\section*{Problem: protons and antiprotons in a model metal line}

A proton and an antiproton, each of kinetic energy $E=500$ keV, cross a model metal line. Its electrons are represented by independent classical electrons of mass $m$, each bound isotropically with one angular frequency $\omega$ and at rest before the projectile arrives. The projectile has charge $Z_1e$, with $Z_1=+1$ or $-1$, and mass $M$ equal to the proton mass. It moves on a straight line with constant speed $v$, and its motion is treated non-relativistically.

\medskip
\noindent Assumed parameters of the model:
\begin{itemize}
\item oscillator energy $\hbar\omega=15$ eV;
\item density of bound electrons $n=200$ nm$^{-3}$;
\item smallest impact parameter counted as distant, $b_{\min}=0.1$ nm.
\end{itemize}

\noindent Let $S=-dE/dx$ be the energy loss per unit path from collisions with $b>b_{\min}$.
\begin{enumerate}
\item[(a)] Derive $S$ through order $Z_1^3$.
\item[(b)] Calculate $S$ for the proton and for the antiproton.
\item[(c)] Give the difference of the two losses as a percentage of the $Z_1^2$ loss.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Derivation}

\paragraph{Energy transfer.} Write $C=e^2/(4\pi\varepsilon_0)$. Let $\mathbf R=(vt,b)$ be the projectile position relative to the oscillator centre and $\mathbf r$ the electron displacement, both in the collision plane. Expanding the attraction or repulsion in $\mathbf r$ gives
\begin{equation}
\mathbf F=Z_1C\left[\frac{\mathbf R}{R^3}+\frac{3\mathbf R(\mathbf R\cdot\mathbf r)-R^2\mathbf r}{R^5}+\dots\right]=\mathbf F_1+\mathbf F_2+\dots
\end{equation}
Since $\mathbf r$ begins at order $Z_1$, $\mathbf F_2$ begins at order $Z_1^2$.

The equation of motion is $m(\ddot{\mathbf r}+\omega^2\mathbf r)=\mathbf F$. With $\boldsymbol\zeta=\dot{\mathbf r}+i\omega\mathbf r$ it becomes $\dot{\boldsymbol\zeta}-i\omega\boldsymbol\zeta=\mathbf F/m$. The oscillator energy is $m|\boldsymbol\zeta|^2/2$, so the energy transferred is
\begin{equation}
\Delta E=\frac1{2m}\left|\int_{-\infty}^{\infty}\mathbf F\,e^{-i\omega t}\,dt\right|^2 .
\end{equation}
Set $\xi=\omega b/v$. The transform of $\mathbf F_1$ is
\begin{equation}
\int_{-\infty}^{\infty}\mathbf F_1e^{-i\omega t}dt=\frac{2Z_1C\omega}{v^2}\bigl(-iK_0(\xi),\,K_1(\xi)\bigr),
\end{equation}
where $K_0$ and $K_1$ are modified Bessel functions. The terms of order $Z_1^2$ and $Z_1^3$ are therefore
\begin{align}
\Delta E_2&=\frac{2Z_1^2C^2\omega^2}{mv^4}\left[K_0^2(\xi)+K_1^2(\xi)\right],\\
\Delta E_3&=\frac{2Z_1C\omega}{mv^2}\int_{-\infty}^{\infty}\left[K_0(\xi)\sin\omega t\,F_{2x}+K_1(\xi)\cos\omega t\,F_{2y}\right]dt .
\end{align}

The energy transfer $\Delta E_2$ is plotted against the impact parameter for $E=500$ keV, $\hbar\omega=15$ eV and $Z_1=\pm1$, together with its parts from the force across the path ($K_1^2$) and along it ($K_0^2$). The transverse part is the larger throughout, and the two approach each other at large $b$. The total falls more and more steeply as $b$ passes $v/\omega=0.429$ nm.

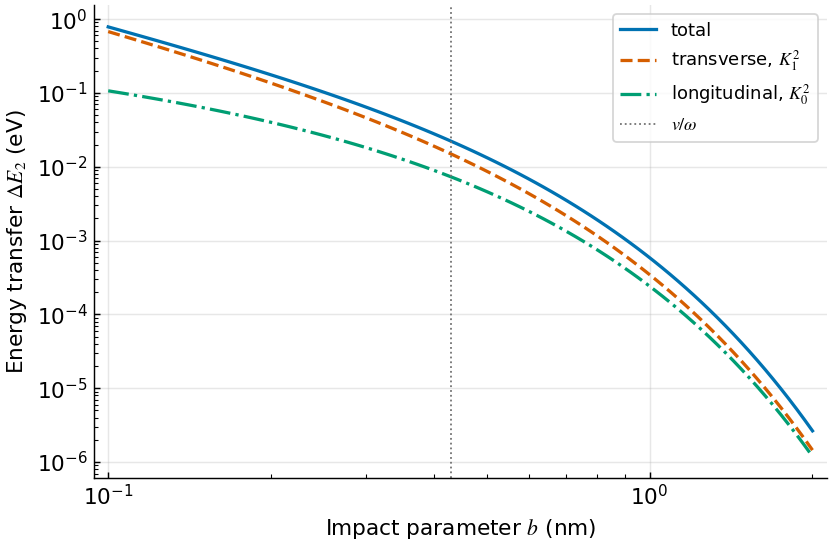

\paragraph{The $Z_1^2$ loss.} Integration over impact parameters uses
\begin{equation}
\frac{d}{d\xi}(\xi K_0K_1)=-\xi(K_0^2+K_1^2).
\end{equation}
With $\xi_m=\omega b_{\min}/v$ this gives
\begin{equation}
S_2=n\int_{b_{\min}}^\infty2\pi b\,\Delta E_2\,db=\frac{4\pi nZ_1^2C^2}{mv^2}L_0,\qquad L_0=\xi_mK_0(\xi_m)K_1(\xi_m).
\end{equation}

\paragraph{The $Z_1^3$ loss.} Let $X=\omega t$ and $\nabla=(\partial_X,\partial_\xi)$, and define
\begin{equation}
\phi=\frac1{\sqrt{X^2+\xi^2}},\qquad \chi=K_0(\xi)\cos X,\qquad \psi_{XX}+\psi=\phi,
\end{equation}
where $\psi$ is the causal solution, which vanishes for $X\to-\infty$. To first order, $\mathbf r=-(Z_1C/mv^2)\nabla\psi$. Also $\mathbf F_2=Z_1C(\omega/v)^3(\nabla\nabla\phi)\,\mathbf r$ and $(K_0\sin X,K_1\cos X)=-\nabla\chi$. Hence
\begin{equation}
\Delta E_3=\frac{2Z_1^3C^3\omega^3}{m^2v^7}\int_{-\infty}^{\infty}\nabla\chi\cdot(\nabla\nabla\phi)\cdot\nabla\psi\,dX .
\end{equation}
Integrating over $2\pi b\,db$ gives
\begin{equation}
S_3=\frac{4\pi nZ_1^2C^2}{mv^2}\,\frac{Z_1C\omega}{mv^3}\,F(\xi_m),\qquad
F(\xi_m)=\int_{\xi_m}^\infty\xi\,d\xi\int_{-\infty}^{\infty}\nabla\chi\cdot(\nabla\nabla\phi)\cdot\nabla\psi\,dX .
\end{equation}

\paragraph{Reduction to a surface integral.} Regard $X$ and $\xi$ as cylindrical coordinates. For $\xi>0$, $\phi$ and $\chi$ satisfy Laplace's equation. So does $\psi$: its Laplacian $D$ obeys $D_{XX}+D=0$ and vanishes for $X\to-\infty$. For three such functions,
\begin{equation}
\nabla\chi\cdot(\nabla\nabla\phi)\cdot\nabla\psi=\tfrac12\nabla\cdot\left[\nabla\chi(\nabla\phi\cdot\nabla\psi)+\nabla\psi(\nabla\chi\cdot\nabla\phi)-\nabla\phi(\nabla\chi\cdot\nabla\psi)\right].
\end{equation}
Every term in the bracket contains $\nabla\phi$ and $\nabla\chi$, so the surfaces at infinity contribute nothing. The cylinder $\xi=\xi_m$ remains, with its normal pointing towards smaller $\xi$. Writing $\xi$ for $\xi_m$,
\begin{equation}
F(\xi)=\frac{\xi}{2}\int_{-\infty}^{\infty}\left[K_1\cos X(\phi_X\psi_X+\phi_\xi\psi_\xi)+K_0\sin X(\phi_X\psi_\xi-\phi_\xi\psi_X)\right]dX .
\end{equation}

\paragraph{Reduction to a single integral.} The causal $\psi$ is the sum of an even solution and $K_0(\xi)\sin X$. The second part makes the integrand odd and drops out. With the convention $\tilde f(\kappa)=\int f e^{-i\kappa X}dX$, the even solution has the transform $\tilde\phi/(1-\kappa^2)$, taken as a principal value. Define
\begin{equation}
a(\kappa)=\kappa K_0(|\kappa|\xi),\qquad c(\kappa)=|\kappa|K_1(|\kappa|\xi),
\end{equation}
so that $\tilde\phi_X=2ia$ and $\tilde\phi_\xi=-2c$. The real and imaginary parts of
\begin{equation}
\int e^{iX}f g\,dX=\frac1{2\pi}\int\tilde f(-1-\kappa)\,\tilde g(\kappa)\,d\kappa
\end{equation}
supply the cosine and sine integrals. The result is
\begin{equation}
F(\xi)=\frac{\xi}{\pi}\,\mathrm{P}\!\!\int_{-\infty}^{\infty}\frac{H(\kappa)}{1-\kappa^2}\,d\kappa,
\end{equation}
\begin{equation}
\begin{aligned}
H(\kappa)={}&K_1(\xi)\left[a(\kappa)a(\kappa+1)+c(\kappa)c(\kappa+1)\right]\\
&+K_0(\xi)\left[a(\kappa+1)c(\kappa)+a(\kappa)c(\kappa+1)\right].
\end{aligned}
\end{equation}
Divide the range at $\kappa=-1$ and $\kappa=0$, and substitute $\kappa=-1-s$, $\kappa=-1/(1+s)$ and $\kappa=s$ in the three parts. The singular terms at $\kappa=-1$ then cancel at $s\to0$, and the pole at $s=1$ remains:
\begin{equation}
F(\xi)=\frac{\xi}{\pi}\,\mathrm{P}\!\!\int_0^\infty\left[\frac{H(s)}{1-s^2}+\frac{H\bigl(-1/(1+s)\bigr)-H(-1-s)}{s(s+2)}\right]ds .
\end{equation}
The integral is evaluated as a sum over equally spaced values of $\ln s$, placed symmetrically about the pole.
The required formula is
\begin{equation}
\boxed{S=\frac{4\pi nC^2}{mv^2}\left[Z_1^2L_0+Z_1^3\,\frac{C\omega}{mv^3}\,F\!\left(\frac{\omega b_{\min}}{v}\right)\right]}
\end{equation}

\subsection*{(b) Numerical values}

The speed and frequency are
\begin{equation}
v=\sqrt{2E/M}=9.79\ \mathrm{nm/fs},\qquad \omega=22.8\ \mathrm{fs^{-1}} .
\end{equation}
The energies and lengths that enter are
\begin{equation}
C=1.44\ \mathrm{eV\,nm},\qquad mv^2=545\ \mathrm{eV},\qquad \frac v\omega=0.429\ \mathrm{nm} .
\end{equation}
The displacement scale is
\begin{equation}
d=\frac{C}{mv^2}=0.00264\ \mathrm{nm},
\end{equation}
which is less than a tenth of $b_{\min}$. The dimensionless quantities are
\begin{equation}
\xi_m=\frac{b_{\min}}{v/\omega}=0.233,\qquad L_0=1.52,\qquad F(\xi_m)=4.35,\qquad \frac{C\omega}{mv^3}=\frac{d}{v/\omega}=0.00616.
\end{equation}
The common prefactor is
\begin{equation}
\frac{4\pi nC^2}{mv^2}=4\pi nCd=9.57\ \mathrm{eV/nm}.
\end{equation}
The two contributions therefore have the magnitudes
\begin{equation}
S_2=14.52\ \mathrm{eV/nm},\qquad |S_3|=0.256\ \mathrm{eV/nm}.
\end{equation}
Here $F(\xi_m)>0$, so the $Z_1^3$ term adds to the proton loss and subtracts from the antiproton loss:
\begin{align}
S(\text{proton})&=S_2+|S_3|=14.77\ \mathrm{eV/nm},\\
S(\text{antiproton})&=S_2-|S_3|=14.26\ \mathrm{eV/nm}.
\end{align}

\subsection*{(c) Difference}

The $Z_1^2$ terms cancel in the difference:
\begin{equation}
S(\text{proton})-S(\text{antiproton})=2|S_3|=0.513\ \mathrm{eV/nm}.
\end{equation}
Relative to the $Z_1^2$ loss this is
\begin{equation}
\frac{2|S_3|}{S_2}=\frac{2}{L_0}\frac{C\omega}{mv^3}F(\xi_m)=3.53\,\%.
\end{equation}
The density $n$ cancels in this ratio. These values belong to the model with the assumed $\hbar\omega$, $n$ and $b_{\min}$, and they cover collisions with $b>b_{\min}$.